# Maximum phase difference in total internal reflection

## Problem

A monochromatic plane wave in a medium of index $n_1$ meets a plane interface with a medium of lower index $n_2$. Let $n=n_2/n_1<1$, and let $\theta$ be the angle of incidence, measured from the normal in medium 1.

- **(a)** Derive the reflection coefficients $r_s$ and $r_p$ above the critical angle.
- **(b)** Derive the phase difference $\delta$ between the s and p components.
- **(c)** Find the largest $\delta$ and the angle at which it occurs.
- **(d)** Apply the result to a glass rhomb with two total reflections, used as the quarter-wave retarder of an ellipsometer.

## Premises and conventions

1. The interface is the plane $z=0$. Medium 1 fills $z<0$ and medium 2 fills $z>0$.
2. Both media are homogeneous, isotropic, non-magnetic and lossless, with real indices $n_1>n_2>0$. The interface carries no surface current.
3. Fields vary as $e^{-i\omega t}$. The vacuum wavenumber is $k_0=\omega/c=2\pi/\lambda$.
4. The plane of incidence is the $xz$ plane. The s component has its electric field along $\hat y$, and the p component has its magnetic field along $\hat y$.
5. The coefficient $r_s$ is the ratio of reflected to incident $E_y$ at $z=0$, and $r_p$ is the ratio of reflected to incident $H_y$.
6. The angle lies in the range $\theta_c<\theta<\pi/2$, where $\sin\theta_c=n$.

For a p wave with wavevector $\mathbf k$ in medium 1, Maxwell's equation $\nabla\times\mathbf H=-i\omega\varepsilon_0n_1^2\mathbf E$ gives

$$\mathbf E=\frac{\hat y\times\mathbf k}{\omega\varepsilon_0n_1^2}\,H_y .$$

The incident and reflected wavevectors have equal length. Hence $r_p$ is also the ratio of the electric amplitudes when the p unit vector of each beam is $\hat p=\hat y\times\hat k$.

## Solution (a): reflection coefficients

Continuity of the tangential fields at every $x$ requires the same $k_x=n_1k_0\sin\theta$ in all three waves. In medium 1 the normal component of the incident wavevector is

$$k_{z1}=n_1k_0\cos\theta .$$

In medium 2 the wave equation gives

$$k_{z2}^2=n_2^2k_0^2-k_x^2=-n_1^2k_0^2\left(\sin^2\theta-n^2\right).$$

The bracket is positive above the critical angle. Define

$$q=\sqrt{\sin^2\theta-n^2}>0 .$$

The field must stay bounded for $z\to+\infty$. This selects the root $k_{z2}=+i\,n_1k_0q$, for which $e^{ik_{z2}z}=e^{-n_1k_0qz}$ decays.

**s component.** Apart from the common factor $e^{ik_xx}$, the field is

$$E_y=\begin{cases}e^{ik_{z1}z}+r_s\,e^{-ik_{z1}z}, & z<0,\\ t_s\,e^{ik_{z2}z}, & z>0.\end{cases}$$

The tangential field $E_y$ is continuous. From $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$, the tangential field $H_x$ is proportional to $\partial E_y/\partial z$ with the same factor in both media, so this derivative is continuous too:

$$1+r_s=t_s,\qquad k_{z1}(1-r_s)=k_{z2}t_s .$$

Elimination of $t_s$ and division by $n_1k_0$ give

$$r_s=\frac{k_{z1}-k_{z2}}{k_{z1}+k_{z2}}=\frac{\cos\theta-iq}{\cos\theta+iq}.$$

**p component.** Write $H_y$ in the same form, with coefficients $r_p$ and $t_p$. Now $H_y$ is continuous. The tangential field $E_x$ is proportional to $n_j^{-2}\,\partial H_y/\partial z$ in medium $j$, so

$$1+r_p=t_p,\qquad \frac{k_{z1}}{n_1^2}(1-r_p)=\frac{k_{z2}}{n_2^2}\,t_p .$$

Elimination of $t_p$ and multiplication of numerator and denominator by $n_2^2/(n_1k_0)$ give

$$r_p=\frac{n^2\cos\theta-iq}{n^2\cos\theta+iq}.$$

In both fractions the numerator is the complex conjugate of the denominator. Therefore $|r_s|=|r_p|=1$: the reflection is total, and each coefficient is a pure phase factor.

## Solution (b): phase difference

Let $a$ and $b$ be the arguments of the two denominators:

$$\tan a=\frac{q}{\cos\theta},\qquad \tan b=\frac{q}{n^2\cos\theta},\qquad 0<a,b<\frac{\pi}{2}.$$

A number divided into its conjugate leaves minus twice its argument, so

$$r_s=e^{-2ia},\qquad r_p=e^{-2ib}.$$

Write the phases as $\varphi_s=-2a$ and $\varphi_p=-2b$, and define

$$\delta=\varphi_s-\varphi_p=2(b-a).$$

Because $n^2<1$, $\tan b>\tan a$ and thus $b>a$. It follows that $0<\delta/2<\pi/2$. The subtraction formula for the tangent gives

$$\tan\frac{\delta}{2}=\frac{\tan b-\tan a}{1+\tan a\tan b}
=\frac{\dfrac{q}{\cos\theta}\left(\dfrac1{n^2}-1\right)}{1+\dfrac{q^2}{n^2\cos^2\theta}}
=\frac{(1-n^2)\,q\cos\theta}{n^2\cos^2\theta+q^2}.$$

The denominator simplifies on insertion of $q^2$:

$$n^2\cos^2\theta+\sin^2\theta-n^2=\sin^2\theta-n^2\sin^2\theta=(1-n^2)\sin^2\theta .$$

The factor $1-n^2$ cancels, which leaves

$$\boxed{\tan\frac{\delta}{2}=\frac{\cos\theta\,\sqrt{\sin^2\theta-n^2}}{\sin^2\theta}}$$

The right-hand side tends to zero at both ends of the range: $q\to0$ at the critical angle, and $\cos\theta\to0$ at grazing incidence.

## Solution (c): maximum

On $0<\delta/2<\pi/2$ the tangent is positive and increasing. Therefore $\delta$ is largest where $\tan^2(\delta/2)$ is largest. With $u=1/\sin^2\theta$, which runs through $1<u<1/n^2$,

$$\tan^2\frac{\delta}{2}=\frac{(1-\sin^2\theta)(\sin^2\theta-n^2)}{\sin^4\theta}
=(u-1)(1-n^2u)=-1+(1+n^2)u-n^2u^2 .$$

Completing the square gives

$$\tan^2\frac{\delta}{2}=\frac{(1-n^2)^2}{4n^2}-n^2\left(u-u_m\right)^2,\qquad u_m=\frac{1+n^2}{2n^2}.$$

The constant follows from

$$-1+\frac{(1+n^2)^2}{4n^2}=\frac{(1+n^2)^2-4n^2}{4n^2}=\frac{(1-n^2)^2}{4n^2}.$$

The value $u_m$ is the midpoint of the interval from $1$ to $1/n^2$, because $\tfrac12(1+1/n^2)=u_m$. It is thus an allowed value. The subtracted square vanishes there and is positive at every other $u$, so the maximum is global and unique:

$$\boxed{\tan\frac{\delta_{\max}}{2}=\frac{1-n^2}{2n}\quad\text{at}\quad \sin^2\theta_m=\frac{2n^2}{1+n^2}}$$

**Explicit angle.** The double-angle formula gives $\tan(2\arctan n)=2n/(1-n^2)$, the reciprocal of $\tan(\delta_{\max}/2)$. Since $0<2\arctan n<\pi/2$, the angles $\delta_{\max}/2$ and $2\arctan n$ add up to $\pi/2$. Hence

$$\delta_{\max}=\pi-4\arctan n .$$

This expression decreases with $n$, so a larger index contrast gives a larger maximum phase difference.

## Solution (d): glass rhomb at 633 nm

**Model.** The rhomb is a model glass body of assumed index $n_1=$ 1.515, surrounded by air of assumed index $n_2=$ 1. The vacuum wavelength is 633 nm. The beam enters and leaves at normal incidence. In between, it is totally reflected once at each of two parallel faces, in the same plane of incidence.

**Total retardance.** At normal incidence on an isotropic medium, the two transverse electric components are transmitted alike, so the end faces add no phase difference. The reflecting faces are parallel, so both angles of incidence equal $\theta$. A half-turn about $\hat y$ brings the second face into the orientation used in part (a) and reverses $k_x$, which enters the coefficients through $k_x^2$. The second reflection therefore adds the same $\delta$. The beam leaves parallel to its original direction, so its vector $\hat p=\hat y\times\hat k$ is the original one. The total retardance is

$$\Delta=2\delta .$$

**Can the rhomb act as a quarter-wave retarder?** This requires $\Delta=\pi/2$, hence $\delta=\pi/4$ at each face. Such an angle exists if $\delta_{\max}\ge\pi/4$, that is, if

$$\pi-4\arctan n\ge\frac{\pi}{4}\quad\Longleftrightarrow\quad n\le\tan\frac{3\pi}{16}.$$

For the assumed surroundings this means $n_1\ge$ 1.497. The model glass has $n=$ 0.6601 and meets the condition.

**Maximum.** The formulas of part (c) give

$$\theta_m=\arcsin\sqrt{\frac{2n^2}{1+n^2}},\qquad \delta_{\max}=2\arctan\frac{1-n^2}{2n}.$$

Their values are $\theta_m=$ 51.17° and $\delta_{\max}=$ 46.29°. Two reflections at $\theta_m$ give $\Delta=$ 92.58°, which exceeds a quarter wave.

**Quarter-wave angles.** Set $\tan(\delta/2)=\tan(\pi/8)$ in the completed square and solve for $u$:

$$u_\pm=\frac{1+n^2}{2n^2}\pm\frac1n\sqrt{\left(\frac{1-n^2}{2n}\right)^2-\tan^2\frac{\pi}{8}},\qquad \theta_\pm=\arcsin\frac{1}{\sqrt{u_\pm}} .$$

The root is real because $\delta_{\max}>\pi/4$. The larger value $u_+$ belongs to the smaller angle $\theta_+$.

The plot below shows the phase difference $\delta$ per reflection between the critical angle and grazing incidence, for $n_1=$ 1.515 and $n_2=$ 1. The curve rises steeply from zero at the critical angle, passes its single maximum and falls more gradually back to zero. Its top lies only slightly above the level $\delta=\pi/4$, which it crosses at $\theta_+$ and $\theta_-$, one on each side of the maximum.

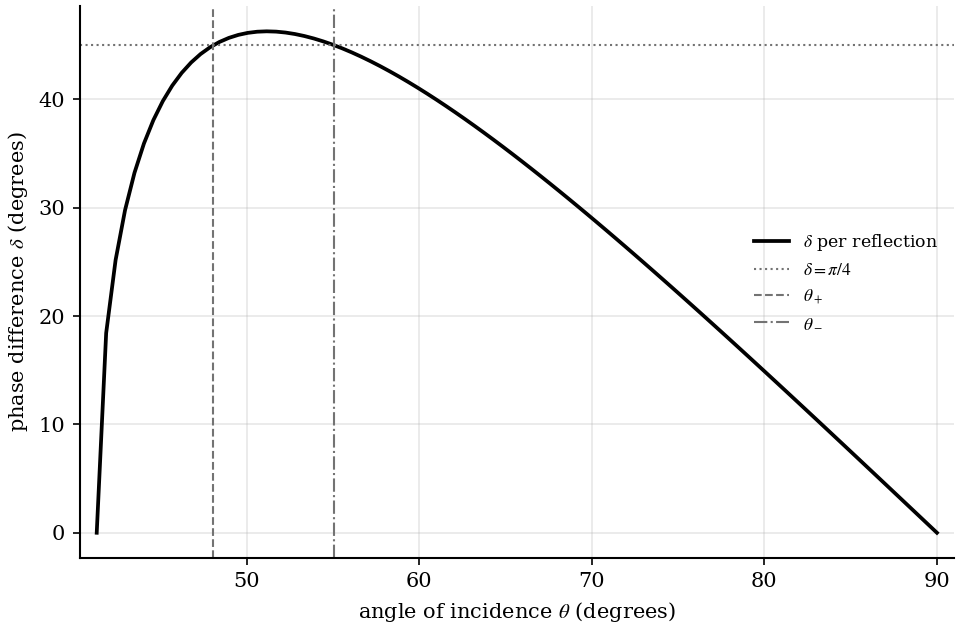

**Field in the air.** The phase difference depends on the wavelength through the indices alone. The wavelength also sets the length over which the field amplitude outside the glass falls by a factor $e$. From part (a), this length is

$$d=\frac{1}{n_1k_0q}=\frac{\lambda}{2\pi n_1q}.$$

At $\theta_m$,

$$q_m^2=\frac{2n^2}{1+n^2}-n^2=\frac{n^2(1-n^2)}{1+n^2}.$$

| Quantity for the model rhomb | Value |
|---|---|
| Critical angle $\theta_c$ | 41.30° |
| Angle of maximum phase difference $\theta_m$ | 51.17° |
| Maximum phase difference per reflection $\delta_{\max}$ | 46.29° |
| Smaller quarter-wave angle $\theta_+$ | 48.05° |
| Larger quarter-wave angle $\theta_-$ | 55.07° |
| Amplitude decay length $d$ in air at $\theta_m$ | 161 nm |

**Answer.** One total reflection in the model glass produces a phase difference of at most 46.29°, reached at $\theta_m=$ 51.17°. Two reflections at either $\theta_+=$ 48.05° or $\theta_-=$ 55.07° make the rhomb a quarter-wave retarder.